# Linked-cluster theorem and the Landau form of the cumulant

## 1. Model and statement

**Conventions.** $\hbar=1$, so frequencies are energies. The symbol $T$ puts later times to the left, with a minus sign for each exchange of fermion operators. Brackets $\langle\dots\rangle$ denote the average in the boson vacuum $|0\rangle$.

A core level of energy $\varepsilon$, with fermion operator $c$, couples to boson modes $b_q$ when it is empty:

$$H=\varepsilon\,c^\dagger c+H_0+c\,c^\dagger V,\qquad H_0=\sum_q\omega_q b_q^\dagger b_q,\qquad V=\sum_q g_q\,(b_q+b_q^\dagger).\tag{1}$$

**Premises.**

- **P1, structureless hole.** There is one level, without internal states, recoil or decay. Its occupation commutes with $H$.
- **P2, harmonic bosons.** $[b_q,b_{q'}^\dagger]=\delta_{qq'}$, $[b_q,b_{q'}]=0$, and $H_0$ is quadratic with $\omega_q>0$.
- **P3, linear coupling.** $V$ is linear in $b_q$ and $b_q^\dagger$, with real $g_q$.
- **P4, zero temperature.** The initial state $|\Psi\rangle$ has the level filled and the bosons in $|0\rangle$. Its energy is $\varepsilon$.

The number of modes is finite until the continuum limit is taken in Section 4.

**Reduction to a boson problem.** By P1 the bosons evolve with $H_0$ while the level is filled and with $H_h=H_0+V$ while it is empty. The Green's function $G(t)=-i\langle\Psi|T\,c(t)c^\dagger(0)|\Psi\rangle$ vanishes for $t>0$, because $c^\dagger|\Psi\rangle=0$. For $t<0$, insert $c(t)=e^{iHt}c\,e^{-iHt}$:

$$G(t)=i\,\theta(-t)\,e^{-i\varepsilon t}\,S(-t),\qquad S(t)=\langle e^{-iH_ht}\rangle .\tag{2}$$

From here on the argument $t\ge0$ of $S$ is the time for which the hole has existed.

Define the interaction picture by

$$V(t)=e^{iH_0t}Ve^{-iH_0t},\qquad U(t,t')=e^{iH_0t}e^{-iH_h(t-t')}e^{-iH_0t'}.$$

The unitary operator $U$ obeys $i\partial_tU=V(t)U$ with $U(t',t')=1$, so it is the time-ordered exponential. Since $H_0|0\rangle=0$,

$$S(t)=\langle U(t,0)\rangle=\Big\langle T\exp\Big[-i\int_0^t V(t')\,dt'\Big]\Big\rangle .\tag{3}$$

**Cumulants.** Replace $V$ by $\xi V$ and expand $\ln S=\sum_{l\ge1}\xi^lC_l(t)$. The coefficient $C_l$ is the cumulant of order $l$ in the coupling. Define the coupling spectrum and its total weight:

$$\beta(\omega)=\sum_q g_q^2\,\delta(\omega-\omega_q),\qquad \mu=\int_0^\infty\beta(\omega)\,d\omega=\sum_qg_q^2 .$$

**Theorem.** Under P1–P4, $C_l=0$ for every $l\ne2$, and for any coupling strength

$$\boxed{\;S(t)=e^{C(t)},\qquad C(t)=C_2(t)=\int_0^\infty\beta(\omega)\,\frac{e^{-i\omega t}+i\omega t-1}{\omega^2}\,d\omega\;}\tag{4}$$

This integral is the Landau form of the cumulant. Route A derives it from the time-ordered form (3). Route B derives it from the eigenstates of $H_h$ in (2).

## 2. Route A: Wick's theorem and linked clusters

### The Dyson series converges

Integrating $\partial_{t'}U(t,t')=iU(t,t')V(t')$ gives

$$U(t,t')=1-i\int_{t'}^tU(t,t_1)V(t_1)\,dt_1 .$$

Iteration produces integrals over $t>t_1>\dots>t_n>0$. Under $T$ the integrand is symmetric, so each ordered region may be replaced by $1/n!$ times the cube:

$$S(t)=\sum_{n=0}^\infty S_n,\qquad S_n=\frac{(-i)^n}{n!}\int_0^t dt_1\cdots\int_0^t dt_n\,\langle T\,V(t_1)\cdots V(t_n)\rangle .\tag{5}$$

To bound the remainder, write $V(t)=\sqrt\mu\,[B(t)+B^\dagger(t)]$ with

$$B(t)=\mu^{-1/2}\sum_qg_qb_qe^{-i\omega_qt},\qquad [B(t),B^\dagger(t)]=1 .$$

On a normalised state with at most $N$ bosons, $B$ and $B^\dagger$ each give a vector of norm at most $\sqrt{N+1}$. Each factor $V$ adds at most one boson. Hence

$$\|V(t_1)\cdots V(t_n)|0\rangle\|\le(2\sqrt\mu)^n\sqrt{n!}\,.$$

The remainder after the orders $0,\dots,n-1$ is the ordered integral of $(-i)^n\langle U(t,t_1)V(t_1)\cdots V(t_n)\rangle$. The operator $U$ preserves norms and the ordered region has volume $t^n/n!$. The remainder is therefore at most $(2t\sqrt\mu)^n/\sqrt{n!}$ in modulus, which tends to zero. Series (5) converges to $S(t)$ for every $t$.

### Wick's theorem

Split $V(t)=V^-(t)+V^+(t)$, with $V^-=\sqrt\mu\,B$ and $V^+=\sqrt\mu\,B^\dagger$. By P4, $V^-|0\rangle=0$ and $\langle0|V^+=0$. By P2 and P3 the commutator is a number:

$$[V^-(t),V(t')]=D(t-t'),\qquad D(t)=\sum_qg_q^2e^{-i\omega_qt}=\int_0^\infty\beta(\omega)e^{-i\omega t}d\omega .\tag{6}$$

Take $t_1\ge t_2\ge\dots\ge t_n$ and abbreviate $V_j=V(t_j)$. In $\langle V_1\cdots V_n\rangle$ the first factor may be replaced by $V^-(t_1)$. Commute it to the right until it annihilates the vacuum. Each factor that it passes leaves one commutator:

$$\langle V_1\cdots V_n\rangle=\sum_{j=2}^nD(t_1-t_j)\,\langle V_2\cdots V_{j-1}V_{j+1}\cdots V_n\rangle .$$

The recursion lowers $n$ by two and ends at $\langle1\rangle=1$ or $\langle V\rangle=0$. Odd averages vanish, and even ones are sums over complete pairings. In each pair the later time stands first, so for any order of the times

$$\langle T\,V_1\cdots V_n\rangle=\sum_{\text{pairings}}\ \prod_{\text{pairs }(j,k)}D(|t_j-t_k|).\tag{7}$$

In diagram language each $V_j$ is a vertex with one boson leg, and each $D$ is a line joining two vertices. The hole line has been factored out in (2) and does not count as a link.

### The linked-cluster theorem

Define connected averages by a sum over all partitions of the labels $1,\dots,n$ into blocks:

$$\langle T\,V_1\cdots V_n\rangle=\sum_{\text{partitions}}\ \prod_{\text{blocks }J}\Big\langle T\prod_{j\in J}V_j\Big\rangle_c .\tag{8}$$

The partition with a single block occurs once, and all others contain smaller blocks. Equation (8) thus fixes the connected averages uniquely, by induction on $n$. Define the integrated cluster of size $l$:

$$L_l=\frac{(-i)^l}{l!}\int_0^tdt_1\cdots\int_0^tdt_l\,\langle T\,V_1\cdots V_l\rangle_c .$$

Insert (8) into (5). All times run over the same interval, so the integral factorises over the blocks. A block of size $l$, with its share $(-i)^l$ of the prefactor, contributes $l!\,L_l$, whichever labels it holds.

Count the partitions with $k_l$ blocks of size $l$, where $\sum_l l\,k_l=n$. The labels can be listed in $n!$ orders. Reordering within a block changes nothing, and neither does exchanging blocks of equal size. The count is

$$\frac{n!}{\prod_l(l!)^{k_l}\,k_l!}\,.$$

The factor $n!$ cancels the prefactor in (5), and the factors $l!$ cancel those from the blocks:

$$S_n=\sum_{\{k_l\}:\ \sum_l lk_l=n}\ \prod_l\frac{L_l^{k_l}}{k_l!}\,.$$

Multiply by $\xi^n$ and sum over $n$. The constraint disappears, and each $k_l$ is summed on its own:

$$\sum_n\xi^nS_n=\prod_l\sum_{k=0}^\infty\frac{(\xi^lL_l)^k}{k!}=\exp\sum_l\xi^lL_l .\tag{9}$$

This is the **linked-cluster theorem**, an identity of power series in $\xi$. It identifies the cumulants with the connected clusters: $C_l=L_l$.

### A single cluster survives

Wick's formula (7) already has the form (8), with all blocks of size two. By uniqueness,

$$\langle T\,V_1V_2\rangle_c=D(|t_1-t_2|),\qquad \langle T\,V_1\cdots V_l\rangle_c=0\quad(l\ne2).$$

Hence $C_l=0$ for $l\ne2$. At order $2k$ there are $(2k)!/(2^kk!)$ pairings, and together they give $S_{2k}=C_2^k/k!$. Since the Dyson series (5) converges to $S$, summing these terms gives $S=e^{C_2}$.

The two halves of the square $0<t_1,t_2<t$ contribute equally to $C_2$:

$$C_2(t)=-\int_0^tdt_1\int_0^{t_1}dt_2\,D(t_1-t_2).\tag{10}$$

For one frequency the inner integral is $(1-e^{-i\omega t_1})/(i\omega)$, and

$$-\int_0^t\frac{1-e^{-i\omega t_1}}{i\omega}\,dt_1=\frac{i\omega t+e^{-i\omega t}-1}{\omega^2}.$$

Weighting with $\beta(\omega)$ according to (6) gives (4). ∎

Equivalently, $C''(t)=-D(t)$ with $C(0)=C'(0)=0$. The terms $-1$ and $i\omega t$ in (4) are fixed by these two initial conditions.

### The lowest orders written out

Take one mode and the Laplace transform $\tilde S(s)=\int_0^\infty e^{-st}S(t)\,dt$, with $\operatorname{Re}s>0$. An ordered time integral is a convolution. Each interval with $m$ bosons in flight therefore gives a factor $1/(s+im\omega)$.

At second order the three intervals hold $0,1,0$ bosons:

$$\tilde S_2=-\frac{g^2}{s^2(s+i\omega)} .$$

At fourth order the sequential pairing $(12)(34)$ has the occupations $0,1,0,1,0$. The nested pairing $(14)(23)$ and the crossed pairing $(13)(24)$ both have $0,1,2,1,0$. Their sum is

$$\tilde S_4=\frac{g^4}{s^2(s+i\omega)^2}\Big[\frac1s+\frac2{s+2i\omega}\Big].$$

Its partial fractions are

$$\tilde S_4=\frac{g^4}{2\omega^4}\Big[\frac1{s+2i\omega}+\frac{2i\omega}{(s+i\omega)^2}-\frac2{s+i\omega}-\frac{2\omega^2}{s^3}-\frac{2i\omega}{s^2}+\frac1s\Big].$$

Term by term this is the transform of $C^2/2$. The crossed diagram is thus part of the exponential, with the same weight as the nested one.

By (2), $G(E)=\int e^{iEt}G(t)\,dt=i\tilde S(ix)$, with $x=E-\varepsilon-i0^+$. Order zero is $G_0=1/x$. Writing the second order as $G_0\Sigma^{(2)}G_0$ and summing over modes identifies the self-energy:

$$\Sigma^{(2)}(E)=\sum_q\frac{g_q^2}{E-\varepsilon+\omega_q-i0^+},\qquad \beta(\omega)=\frac1\pi\operatorname{Im}\Sigma^{(2)}(\varepsilon-\omega).$$

The second-order self-energy therefore determines the whole propagator through (4).

## 3. Route B: displaced oscillators

### Diagonalisation

$H_h$ is a sum of commuting one-mode Hamiltonians. Drop the index $q$ and complete the square, with $\lambda=g/\omega$:

$$h=\omega\,b^\dagger b+g(b+b^\dagger)=\omega\,(b^\dagger+\lambda)(b+\lambda)-\frac{g^2}{\omega}.$$

Introduce the unitary operator $Y(\lambda)=\exp[\lambda(b^\dagger-b)]$. Since $[b,b^\dagger-b]=1$, the derivative of $Y^\dagger bY$ with respect to $\lambda$ is $1$. Thus $Y^\dagger bY=b+\lambda$, and

$$h=Y^\dagger\Big(\omega\,b^\dagger b-\frac{g^2}\omega\Big)Y .$$

The eigenstates and eigenvalues follow from the number states $|n\rangle$:

$$|\tilde n\rangle=Y^\dagger|n\rangle,\qquad \epsilon_n=n\omega-\frac{g^2}{\omega},\qquad n=0,1,2,\dots\tag{11}$$

They form a complete orthonormal set, because $Y$ is unitary.

### Overlaps with the initial state

Let $f_n=\langle\tilde n|0\rangle$. Evaluate $\langle\tilde n|(b+\lambda)|0\rangle$ in two ways. Acting to the right, $b|0\rangle=0$ leaves $\lambda f_n$. Acting to the left, $b+\lambda$ raises the displaced state and gives $\sqrt{n+1}\,f_{n+1}$. Hence

$$f_{n+1}=\frac{\lambda}{\sqrt{n+1}}\,f_n,\qquad f_n=\frac{\lambda^n}{\sqrt{n!}}\,f_0 .$$

Completeness requires $1=\sum_n|f_n|^2=|f_0|^2e^{\lambda^2}$. The weights form a Poisson distribution:

$$|f_n|^2=e^{-\lambda^2}\frac{\lambda^{2n}}{n!}.\tag{12}$$

### The spectral sum

Insert the eigenstates (11) with the weights (12):

$$\langle e^{-iht}\rangle=\sum_n|f_n|^2e^{-i\epsilon_nt}=e^{-\lambda^2+i\lambda^2\omega t}\sum_{n=0}^\infty\frac{(\lambda^2e^{-i\omega t})^n}{n!}.$$

The sum is an exponential series and converges absolutely:

$$\langle e^{-iht}\rangle=\exp\big[\lambda^2(e^{-i\omega t}+i\omega t-1)\big].$$

The vacuum is a product over modes, and so is $e^{-iH_ht}$. The one-mode amplitudes multiply and their exponents add:

$$\ln S(t)=\sum_q\frac{g_q^2}{\omega_q^2}\,(e^{-i\omega_qt}+i\omega_qt-1).$$

The branch of the logarithm is the continuous one with $\ln S(0)=0$. With the definition of $\beta$, this is the integral in (4).

Under $V\to\xi V$ each $g_q$ becomes $\xi g_q$ and the frequencies stay fixed. So $\ln S=\xi^2C(t)$. Taylor coefficients are unique, hence $C_2=C$ and all other $C_l$ vanish. ∎

### The three terms and the spectrum

Define the relaxation energy $\Delta$ and the mean boson number $\bar n$:

$$\Delta=\sum_q\frac{g_q^2}{\omega_q}=\int_0^\infty\frac{\beta}{\omega}\,d\omega,\qquad \bar n=\sum_q\lambda_q^2=\int_0^\infty\frac{\beta}{\omega^2}\,d\omega .\tag{13}$$

Each term of (4) now has a meaning.

- The term $i\omega t$ gives $i\Delta t$. The ground state of $H_h$ lies at $-\Delta$.
- The term $-1$ gives $-\bar n$. The squared overlap of the two ground states is $Z=e^{-\bar n}$.
- The term $e^{-i\omega t}$ generates the states with displaced bosons excited.

Put $\rho(\omega)=\beta(\omega)/\omega^2$ and expand the exponential of the last term. Products of Fourier transforms are convolutions, written $*$:

$$S(t)=e^{i\Delta t}\int P(W)\,e^{-iWt}\,dW,\qquad P=Z\Big[\delta+\rho+\frac{\rho*\rho}{2!}+\dots\Big].\tag{14}$$

Here $W\ge0$ is the energy left in the bosons. By (2), the spectral function is

$$A(E)=\frac1\pi\operatorname{Im}G(E)=P(\varepsilon+\Delta-E).$$

It has a main line of weight $Z$ at $E=\varepsilon+\Delta$ and satellites at lower $E$. The part with $N$ bosons has weight $Z\bar n^N/N!$, and these weights sum to one.

## 4. What each route assumes

### Where the premises enter

| Premise | Route A | Route B |
|---|---|---|
| P1, structureless hole | The hole line factors out, and vertices carry no hole indices | One boson Hamiltonian $H_h$ holds all final states |
| P2, harmonic bosons | $b_q(t)=b_qe^{-i\omega_qt}$, and the commutator (6) is a number | The levels (11) are equally spaced, and the modes separate |
| P3, linear coupling | Each vertex has one leg | The coupling shifts each oscillator and keeps its frequency |
| P4, vacuum | $V^-$ annihilates the state, which closes the recursion | The state is a product over modes, with Poisson overlaps |

**Route A** has two logically separate steps. The linked-cluster theorem (9) is combinatorial and uses neither P2 nor P3. The termination of the cumulant series uses the pairing rule (7).

Up to (10), this route uses neither the sign of $\omega_q$ nor a constant coupling. If $V(t)$ is multiplied by a bounded real switching function $f(t)$, the same steps give $S=e^{C_2}$, with $f(t_1)f(t_2)D(t_1-t_2)$ as the integrand of (10). A mode with $\omega_q=0$ contributes $-g_q^2t^2/2$.

**Route B** uses no expansion in the coupling and no time ordering. It needs a time-independent $H_h$, so that stationary states exist, and $\omega_q\ne0$, so that the shift $\lambda_q$ is finite. In return it gives the individual final states and their weights.

### The continuum limit

By (10), the kernel multiplying $\beta$ in (4) is continuous in $\omega$ and bounded in modulus by $t^2/2$. Suppose the mode spectra converge weakly, that is, against every bounded continuous function, to a $\beta$ with finite $\mu$. Then $C(t)$ converges at each $t$, and (4) holds in the limit. The error bound of Route A depends on the modes through $\mu$ alone, so it holds uniformly in this limit.

The decomposition (14) of Route B needs more: $\Delta$ and $\bar n$ must be finite. If $\bar n$ diverges, each weight $Z\bar n^N/N!$ tends to zero. The spectral sum must then be done for finitely many modes, and the limit taken afterwards in $C(t)$.

As an example take $\beta=\alpha\omega$ for $0<\omega<\omega_c$ and zero elsewhere, with $\alpha>0$. Then $\mu=\alpha\omega_c^2/2$ is finite, while $\bar n$ diverges logarithmically. Equation (4) gives

$$\operatorname{Re}C=-\alpha\int_0^{\omega_ct}\frac{1-\cos y}{y}\,dy=-\alpha\,[\gamma_E+\ln\omega_ct-\operatorname{Ci}(\omega_ct)],$$

where $\gamma_E$ is Euler's constant and $\operatorname{Ci}$ the cosine integral. Since $\operatorname{Ci}$ vanishes at infinity, $|S|$ decays as $t^{-\alpha}$, and the spectrum has no sharp line.

### Dropping one premise at a time

Expand in time instead of coupling: $\ln S=\sum_n\kappa_n(-it)^n/n!$. The $\kappa_n$ are the cumulants of the energy distribution, and their part of order $g^l$ belongs to $C_l$. From (4),

$$\kappa_1=0,\qquad \kappa_n=\int_0^\infty\beta(\omega)\,\omega^{n-2}\,d\omega\quad(n\ge2),\tag{15}$$

whenever these integrals exist. So $A(E)$ has centroid $\varepsilon$ and variance $\mu$. For nonzero coupling $\kappa_3>0$: the spectrum is not Gaussian, although the $C_l$ stop at $l=2$.

By (15), P1–P4 make every $\kappa_n$ quadratic in the coupling. A term of higher order in any $\kappa_n$ therefore shows that the cumulant series does not stop at $C_2$.

Consider a ladder of states with unperturbed energies $0,E_1,E_2,\dots$ Let $V$ connect neighbours, with first matrix elements $g$ and $rg$. The moments $m_n=\langle H_h^n\rangle$ are sums over closed paths from the lowest state:

$$m_1=0,\qquad m_2=g^2,\qquad m_3=g^2E_1,\qquad m_4=g^2E_1^2+(1+r^2)g^4,$$

$$m_5=g^2E_1^3+g^4\,[2E_1+r^2(2E_1+E_2)] .$$

With $\kappa_4=m_4-3m_2^2$ and $\kappa_5=m_5-10m_2m_3$,

$$\kappa_4=g^2E_1^2+(r^2-2)\,g^4,\qquad \kappa_5=g^2E_1^3+[(2r^2-8)E_1+r^2E_2]\,g^4 .\tag{16}$$

Both $g^4$ terms vanish if and only if $r^2=2$ and $E_2=2E_1$, which are the oscillator values.

- **Without P1.** Give the hole two internal states split by $u$. Start in the lower one, and let each emission or absorption flip the state. Then $E_1=\omega+u$, $E_2=2\omega$ and $r^2=2$. Equation (16) gives $C_4=iug^4t^5/30+O(t^6)$.
- **Without P2.** Replace the oscillator by a two-level system, so $r=0$. Then $C_4=-g^4t^4/12+O(t^5)$.
- **Without P3.** Take $V=\gamma\,(b^2+b^{\dagger2}+2b^\dagger b)$. Then $\kappa_3=4\omega\gamma^2+8\gamma^3$, so $C_3=\tfrac43i\gamma^3t^3+O(t^4)$.
- **Without P4.** Average (3) in the one-boson state. The averages of $V^2$ and $V^4$ are $3g^2$ and $15g^4$. The connected fourth-order average at equal times is $-12g^4$, so $C_4=-g^4t^4/2+O(t^5)$.

In each case the linked-cluster theorem (9) still holds as a power series, but a cumulant beyond the second is nonzero.

## 5. Example: an adsorbate above a model metal

**Model.** A metal of surface area $\mathcal A$ fills a half-space. An adsorbate sits at height $z$ above the image plane, and its core hole is a point charge $+e$. Put $K=e^2/(4\pi\varepsilon_0)$, equal to 1.44 eV nm. The bosons are surface plasmons labelled by a two-dimensional wave vector $\mathbf q\ne0$. Two further premises define the model:

1. The dispersion is $\omega_q=\omega_s+vq$, with $v>0$.
2. The plasmons screen a static charge as a perfect conductor does, each mode supplying its own Fourier component of the image energy.

**Couplings.** The image energy has the Fourier representation

$$-\frac K{4z}=-\frac12\int\frac{d^2q}{(2\pi)^2}\,\frac{2\pi K}{q}\,e^{-2qz}.$$

By (11), mode $\mathbf q$ lowers the energy by $g_q^2/\omega_q$. With $\sum_{\mathbf q}\to\mathcal A\int d^2q/(2\pi)^2$, the second premise fixes

$$g_q^2=\frac{\pi K\,\omega_q}{\mathcal A\,q}\,e^{-2qz}.$$

**Coupling spectrum.** The angular integral leaves

$$\beta(\omega)=\frac K2\int_0^\infty\omega_q\,e^{-2qz}\,\delta(\omega-\omega_q)\,dq=\frac{K\omega}{2v}\,e^{-(\omega-\omega_s)/\Gamma}\,\theta(\omega-\omega_s),\qquad \Gamma=\frac v{2z}.$$

Its three integrals are

$$\Delta=\frac K{4z},\qquad \mu=\Delta\,(\omega_s+\Gamma),\qquad \bar n=\frac K{2v}\,e^{\omega_s/\Gamma}\,\mathrm E_1\!\Big(\frac{\omega_s}\Gamma\Big),$$

with the exponential integral $\mathrm E_1(y)=\int_y^\infty e^{-y'}dy'/y'$. All three are finite, so both routes apply in the continuum.

**Spectrum.** By (14), the $N$-plasmon satellite starts at $W=N\omega_s$. There is no weight for $0<W<\omega_s$. Between the first two thresholds the spectrum is the one-plasmon term:

$$P(W)=Z\,\frac{K}{2v}\,\frac{e^{-(W-\omega_s)/\Gamma}}{W},\qquad \omega_s<W<2\omega_s .$$

**Numbers.** Take the assumed model parameters $\omega_s$ = 6 eV and $v$ = 0.4 eV nm, and the three assumed heights below. The results are those of the model.

| $z$ (nm) | $\Delta$ (eV) | $\Gamma$ (eV) | $\sqrt\mu$ (eV) | $\bar n$ | Main line, $Z$ | One plasmon, $Z\bar n$ | Two or more |
|---|---|---|---|---|---|---|---|
| 0.2 | 1.80 | 1 | 3.55 | 0.261 | 0.770 | 0.201 | 0.0288 |
| 0.4 | 0.900 | 0.500 | 2.42 | 0.139 | 0.870 | 0.121 | 0.00883 |
| 0.8 | 0.450 | 0.250 | 1.68 | 0.0721 | 0.930 | 0.0671 | 0.00248 |

Every $g_q^2$ falls with $z$, so raising the adsorbate reduces the shift $\Delta$ and moves weight from the satellites to the main line. At each height the satellites balance that shift: by (15) the mean loss is $\int WP(W)\,dW=\Delta$, and the centroid of the spectrum stays at $\varepsilon$.

The plot below shows the one- and two-plasmon terms of $P(W)$ from (14), added together, at the three heights, with $\omega_s$ = 6 eV and $v$ = 0.4 eV nm; the main line at $W=0$ lies outside the range. The first satellite sets in with a step at $\omega_s$ and decays on the scale $\Gamma$, so it loses weight by narrowing as the adsorbate is raised. The much weaker second satellite rises continuously from $2\omega_s$ and is largest for the lowest adsorbate.

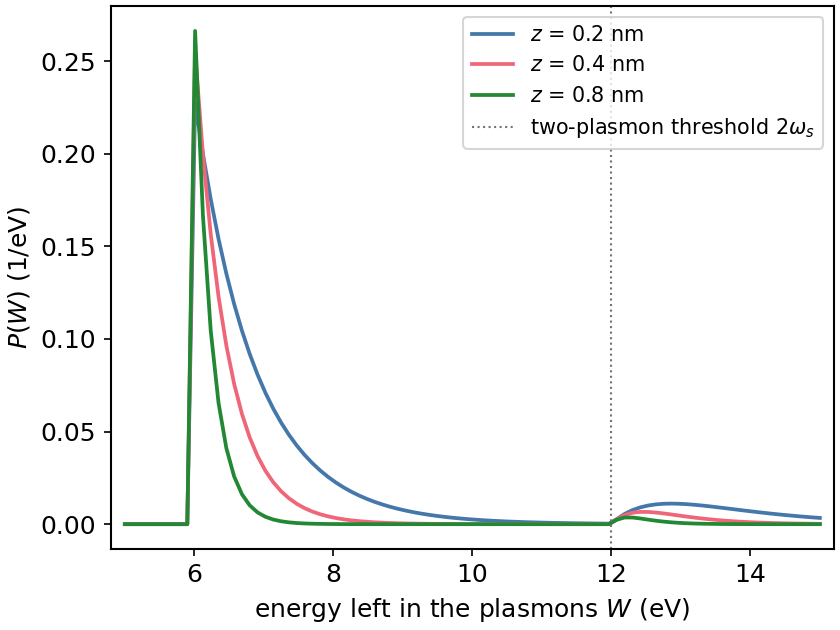

